# Correlated number and mobility fluctuation noise: the law and the extraction of its parameters

## Statement

An electron captured by an oxide trap of an n-channel MOSFET shifts the flat-band voltage and changes the number of charged scatterers. Both changes come from the same event, so their contributions to the drain current add before they are squared.

**Conventions.** The channel has width $W$ and length $L$, and $C_{ox}$ is the oxide capacitance per area. $Q_n>0$ is the magnitude of the channel electron charge per area, and $Q_{ot}$ is the *signed* trapped charge per area. The elementary charge is $q>0$, the temperature is $T$ and Boltzmann's constant is $k$. The transconductance $g_m=\partial I_d/\partial V_g>0$ is taken at fixed $Q_{ot}$. Spectral densities are one-sided in the frequency $f$, and $\omega=2\pi f$.

**Premises.**

1. The channel is uniform and has no series resistance, so that $I_d=(W/L)\,\mu Q_nV_d$ with mobility $\mu$. The gate and drain voltages $V_g$ and $V_d$ are held fixed, and fluctuations are kept to first order.
2. Trapped charge is counted as a sheet at the interface, so that $\delta Q_{ot}=-C_{ox}\,\delta V_{fb}$. The channel charge depends on $V_g$ and $Q_{ot}$ through the difference $V_g-V_{fb}$.
3. The mobility is a function of $Q_n$ and $Q_{ot}$. At fixed $Q_n$,
$$\delta(1/\mu)=-s\,\alpha\,\delta Q_{ot},$$
where the scattering coefficient $\alpha\ge0$ is the same for every trap and every bias. Capture of an electron makes $\delta Q_{ot}$ negative. For acceptor-like traps (neutral when empty) it adds a scatterer, and $s=+1$. For donor-like traps (neutral when filled) it removes one, and $s=-1$.
4. The traps are of one type, switch independently between two states and have Fermi–Dirac occupancy. Their density $N_t$ per volume and energy is uniform. A trap at depth $z$ has the relaxation time $\tau=\tau_0e^{z/\lambda}$, where $\lambda$ is the tunnelling length, and the deepest has $\tau=\tau_1$. The limits $\omega\tau_0\to0$ and $\omega\tau_1\to\infty$ are taken.

**Noise law.** Under these premises

$$\frac{S_{I_d}}{I_d^2}=\left(\frac{g_m}{I_d}\right)^2S_{V_{fb}}\left[1+s\,\alpha\,\mu C_{ox}\frac{I_d}{g_m}\right]^2, \tag{1}$$

$$S_{V_{fb}}=\frac{q^2kT\lambda N_t}{WLC_{ox}^2\,f}. \tag{2}$$

The bracket has the plus sign for acceptor-like traps.

**Inversion.** From the readings at each gate voltage form a conductance $x$ and a voltage $y$:

$$x=\mu C_{ox}\frac{I_d}{g_m}=\frac{L\,C_{ox}I_d^2}{W V_dQ_ng_m},\qquad y=\frac{\sqrt{fS_{I_d}}}{g_m}. \tag{3}$$

If the points lie on a line $y=A+Bx$ with $A>0$, then

$$a\equiv s\alpha=\frac BA,\qquad S_{V_{fb}}=\frac{A^2}{f},\qquad N_t=\frac{WLC_{ox}^2A^2}{q^2kT\lambda}. \tag{4}$$

**Random errors.** Let each reading of $S_{I_d}$ have an independent relative standard error $\varepsilon$, and let the $x_j$ be free of scatter. Point $j$ has the standard error $\sigma_j=\varepsilon y_j/2$ and the weight $w_j=1/\sigma_j^2$. Define

$$P=\sum_jw_j,\quad \bar x=\frac1P\sum_jw_jx_j,\quad \bar y=\frac1P\sum_jw_jy_j,\quad D=\sum_jw_j(x_j-\bar x)^2 .$$

The least-squares line is

$$B=\frac1D\sum_jw_j(x_j-\bar x)\,y_j,\qquad A=\bar y-B\bar x . \tag{5}$$

To first order in the errors,

$$\sigma_B^2=\frac1D,\qquad \sigma_A^2=\frac1P+\frac{\bar x^2}{D},\qquad \frac{\sigma_{N_t}}{N_t}=\frac{2\sigma_A}{A}, \tag{6}$$

$$\sigma_a^2=\frac1{A^2}\left[\frac{a^2}{P}+\frac{(1+a\bar x)^2}{D}\right],\qquad \operatorname{Cov}(A,a)=-\frac1A\left[\frac aP+\frac{\bar x(1+a\bar x)}{D}\right]. \tag{7}$$

**Calibration errors.** Suppose that at every bias the spectrum is read too large by a factor $\kappa_S$, both $I_d$ and $g_m$ by $\kappa_I$, the oxide capacitance by $\kappa_C$ and the channel charge by $\kappa_Q$. The inferred values, marked by primes, are then

$$\alpha'=\alpha\,\frac{\kappa_Q}{\kappa_C\kappa_I},\qquad N_t'=N_t\,\frac{\kappa_S\kappa_C^2}{\kappa_I^2}. \tag{8}$$

## Proof

### Response of the current to trapped charge

A change of $Q_{ot}$ reaches the current by two routes. By premise 2 it changes $Q_n$, and with it the part of $\mu$ that depends on $Q_n$, as a gate-voltage step $-\delta V_{fb}$ would. This route contributes $-g_m\,\delta V_{fb}$, whatever the form of $Q_n(V_g-V_{fb})$. The channel charge therefore need not equal $C_{ox}$ times a gate overdrive.

The second route is the change of mobility at fixed $Q_n$. Since $\delta\mu/\mu=-\mu\,\delta(1/\mu)$, and premises 2 and 3 give $\delta(1/\mu)=s\alpha C_{ox}\,\delta V_{fb}$, it contributes $-s\alpha\mu C_{ox}I_d\,\delta V_{fb}$. The sum is

$$\delta I_d=-g_m\left[1+s\alpha\mu C_{ox}\frac{I_d}{g_m}\right]\delta V_{fb}. \tag{9}$$

Capture makes $\delta V_{fb}$ positive. At an acceptor-like trap both terms lower the current, and at a donor-like trap they oppose each other. The coefficient in (9) is constant in time, so the spectrum of $\delta I_d$ is its square times $S_{V_{fb}}$. Division by $I_d^2$ gives (1).

### Spectrum of the flat-band voltage

A trap with mean occupancy $p$ has the autocovariance $p(1-p)e^{-|t|/\tau}$. By the Wiener–Khinchin theorem its spectrum is

$$4p(1-p)\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\frac{4p(1-p)\,\tau}{1+\omega^2\tau^2}.$$

The spectra of independent traps add. For Fermi–Dirac occupancy $p(1-p)=-kT\,dp/dE$, so the integral of $p(1-p)$ over the trap energy $E$ is $kT$. With $dz=\lambda\,d\tau/\tau$ the integral over depth is

$$\int\frac{4\tau\,dz}{1+\omega^2\tau^2}=\frac{4\lambda}{\omega}\left[\arctan\omega\tau_1-\arctan\omega\tau_0\right]\;\longrightarrow\;\frac{\lambda}{f}.$$

The number $N$ of trapped electrons thus has the spectrum $S_N=WLN_tkT\lambda/f$. Since $\delta V_{fb}=q\,\delta N/(WLC_{ox})$, equation (2) follows.

### Inversion and the sign of the traps

In the variables (3), the square root of (1) reads

$$y=\sqrt{fS_{V_{fb}}}\;|1+ax| .$$

Acceptor-like traps give a rising line with a positive intercept. Donor-like traps give a falling line with a positive intercept for $\alpha x<1$, a zero at $\alpha x=1$, and beyond it a rising line whose intercept is negative. A positive intercept therefore identifies the branch $1+ax>0$, on which $A=\sqrt{fS_{V_{fb}}}$ and $B=Aa$. With (2) this proves (4), and the sign of the slope gives $s$.

### Propagation of random errors

Because $y\propto\sqrt{S_{I_d}}$, the relative error of $y_j$ is $\varepsilon/2$. The weights are treated as fixed numbers. Write the line as $y=y_c+B(x-\bar x)$ and minimise

$$\chi^2=\sum_jw_j\left[y_j-y_c-B(x_j-\bar x)\right]^2 .$$

The identity $\sum_jw_j(x_j-\bar x)=0$ separates the two normal equations, which give $y_c=\bar y$ and (5). The same identity shows that forcing the slope to zero raises the minimum of $\chi^2$ by $B^2D$.

Both $\bar y$ and $B$ are linear in the independent $y_j$. With $w_j\sigma_j^2=1$,

$$\operatorname{Var}\bar y=\frac1P,\qquad \operatorname{Var}B=\frac1D,\qquad \operatorname{Cov}(\bar y,B)=\frac{1}{PD}\sum_jw_j(x_j-\bar x)=0 .$$

The errors of the other quantities are combinations of these two uncorrelated errors:

$$\delta A=\delta\bar y-\bar x\,\delta B,\qquad \delta a=\frac{\delta B-a\,\delta A}{A}=\frac{(1+a\bar x)\,\delta B-a\,\delta\bar y}{A},\qquad \frac{\delta N_t}{N_t}=\frac{2\,\delta A}{A}.$$

Averaging their squares and the product $\delta A\,\delta a$ gives (6) and (7).

### Propagation of calibration errors

By (3), the calibration factors multiply every $x_j$ by $\kappa_x=\kappa_C\kappa_I/\kappa_Q$ and every $y_j$ by $\kappa_y=\sqrt{\kappa_S}/\kappa_I$. All weights change by one common factor, which cancels in (5). Hence $A'=\kappa_yA$ and $B'=\kappa_yB/\kappa_x$. Inserting these and $\kappa_CC_{ox}$ in (4) gives (8). The residuals and their standard errors both scale by $\kappa_y$, so $\chi^2$ is unchanged and cannot reveal a calibration error.

## Inverse problem: an InGaAs MOSFET with an Al₂O₃ dielectric

### Data

The readings below are made for the exercise and rounded as data are. The parameters inferred from them belong to this model device.

The n-channel transistor has $W$ = 20 µm and $L$ = 5 µm. It is measured at $T$ = 300 K and $V_d$ = 10 mV. Capacitance–voltage readings supply $C_{ox}$ = 0.70 µF/cm² and the channel charge. The $1/f$ part of the current spectrum is read at $f$ = 10 Hz, with a relative standard error of 5 % at each point. The tunnelling length is an assumed parameter of the model, $\lambda$ = 0.1 nm.

| $j$ | $V_g$ (V) | $Q_n$ (nC/cm²) | $I_d$ (µA) | $g_m$ (µS) | $S_{I_d}$ (A²/Hz) |
|---|---|---|---|---|---|
| 1 | 0.35 | 75 | 5.58 | 34.6 | 2.9 × 10⁻²⁰ |
| 2 | 0.50 | 150 | 10.4 | 30.2 | 3.1 × 10⁻²⁰ |
| 3 | 0.65 | 225 | 14.7 | 26.7 | 3.8 × 10⁻²⁰ |
| 4 | 0.80 | 300 | 18.5 | 23.7 | 3.8 × 10⁻²⁰ |
| 5 | 0.95 | 375 | 21.8 | 21.2 | 4.2 × 10⁻²⁰ |
| 6 | 1.10 | 450 | 24.8 | 19 | 3.9 × 10⁻²⁰ |

The calibration factors have mean 1 and independent standard errors of 5 % for the spectrum, 1 % for the current scale, 4 % for $C_{ox}$ and 3 % for $Q_n$.

The trap type, $\alpha$ and $N_t$ are to be found, together with the errors of the last two.

### Solution

Premise 1 gives $\mu=LI_d/(WV_dQ_n)$, and (3) gives the coordinates of the points. The last column holds the residuals $r_j=(y_j-A-Bx_j)/\sigma_j$ of the line fitted below.

| $j$ | $\mu$ (cm²/(V s)) | $x_j$ (mS) | $y_j$ (µV) | $\sigma_j$ (µV) | $r_j$ |
|---|---|---|---|---|---|
| 1 | 1860 | 0.210 | 15.56 | 0.39 | 0.43 |
| 2 | 1730 | 0.418 | 18.44 | 0.46 | -1.16 |
| 3 | 1630 | 0.629 | 23.09 | 0.58 | 0.84 |
| 4 | 1540 | 0.842 | 26.01 | 0.65 | -0.39 |
| 5 | 1450 | 1.046 | 30.57 | 0.76 | 1.05 |
| 6 | 1380 | 1.259 | 32.87 | 0.82 | -0.67 |

The weighted sums are $P$ = 19.9 µV⁻², $\bar x$ = 0.548 mS, $\bar y$ = 21.2 µV and $D$ = 2.23 mS²/µV². Equations (5) and (6) give

- $A$ = (11.79 ± 0.43) µV,
- $B$ = (17.18 ± 0.67) µV/mS.

The minimum of $\chi^2$ is 3.9, against the expectation value 4 for six points and two parameters. Number fluctuations without a mobility term, $\alpha=0$, would require a horizontal line. The best such line has $\chi^2$ = 663, against an expectation value of 5, and is rejected.

Intercept and slope are both positive, each by more than 20 standard errors. The traps of the model are therefore **acceptor-like**, $s=+1$. Equation (4) gives

- $\alpha$ = 1460 V s/C,
- $S_{V_{fb}}$ = 1.39 × 10⁻¹¹ V²/Hz at the frequency of the readings,
- $\lambda N_t$ = 1.03 × 10¹¹ cm⁻² eV⁻¹,
- $N_t$ = 1.03 × 10¹⁹ cm⁻³ eV⁻¹ for the assumed $\lambda$.

The data fix the product $\lambda N_t$, so the last value scales inversely with the assumed tunnelling length.

### Error budget

The first row follows from (6) and (7). Each calibration row is the standard error of a factor times the magnitude of its exponent in (8). The sources are independent and add in quadrature.

| Source | Relative error of $\alpha$ (%) | Relative error of $\lambda N_t$ (%) |
|---|---|---|
| Scatter of the spectra | 7.3 | 7.3 |
| Spectrum scale | 0 | 5.0 |
| Current scale | 1.0 | 2.0 |
| Oxide capacitance | 4.0 | 8.0 |
| Channel charge | 3.0 | 0 |
| Total | 8.9 | 12.1 |

Scatter is the largest single contribution for $\alpha$, and the oxide capacitance is the largest for $\lambda N_t$.

The random errors of $N_t$ and $\alpha$ have the correlation coefficient $\operatorname{Cov}(A,a)/(\sigma_A\sigma_a)$ = -0.96. A fit that overestimates the trap density thus tends to underestimate the scattering coefficient. Treating $A$ and $B$ as independent would give $\alpha$ a random error of 5.3 %. This is too small, because it omits $\operatorname{Cov}(A,B)=-\bar x/D$.

### Consequences

The two terms in (9) are equal at $x=1/\alpha$ = 0.686 mS, which lies between points 3 and 4. At that bias the cross term of the expanded bracket $1+2\alpha x+\alpha^2x^2$ supplies half of the noise. Two uncorrelated sources of the same strengths would lack this term.

The plot below shows the six readings in the coordinates (3) with the fitted line $y=A(1+\alpha x)$, where $A$ = 11.79 µV and $\alpha$ = 1460 V s/C. The line rises from the level $A$ of the number fluctuations alone, as it must for acceptor-like traps, and reaches $2A$ at $x=1/\alpha$. Uncorrelated sources with the same $A$ and $\alpha$ would give the lower curve $y=A\sqrt{1+\alpha^2x^2}$, which reaches only $\sqrt2\,A$ there.

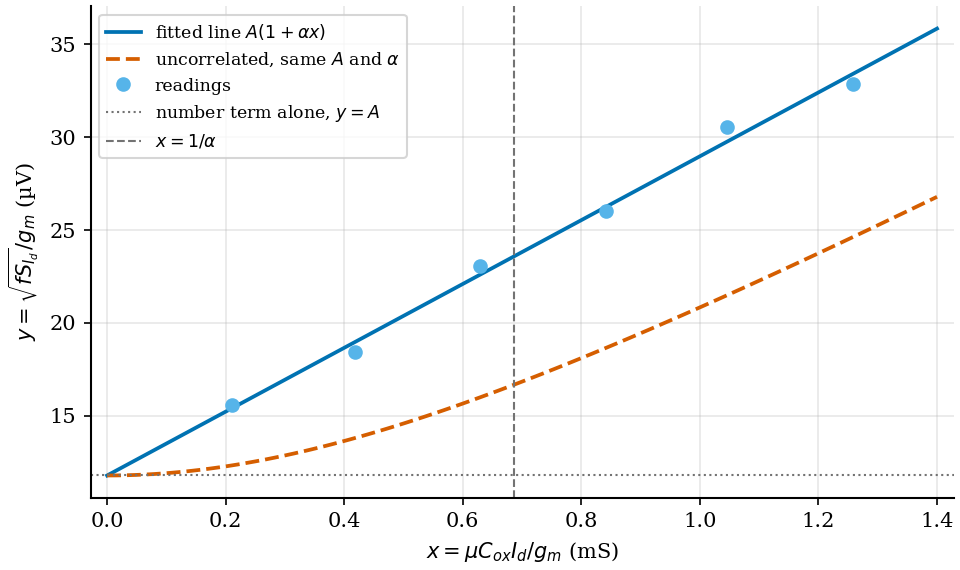

A trap density calculated from a single bias with $\alpha$ set to zero is too large by the factor $(1+\alpha x)^2$. On the fitted line this factor is 1.71 at point 1 and 8.04 at point 6.

The straightness of the plot does not prove the bias independence of $\alpha$ in premise 3. A coefficient $\alpha=\alpha_0+b/x$ with a constant $b>0$ gives, for $s=+1$,

$$y=\sqrt{fS_{V_{fb}}}\,(1+b)\left[1+\frac{\alpha_0}{1+b}\,x\right],$$

which is again a straight line. Equation (4) would then return $\alpha_0/(1+b)$ for the scattering coefficient and $(1+b)^2$ times the true trap density. The inferred values and their error budget are therefore conditional on premise 3.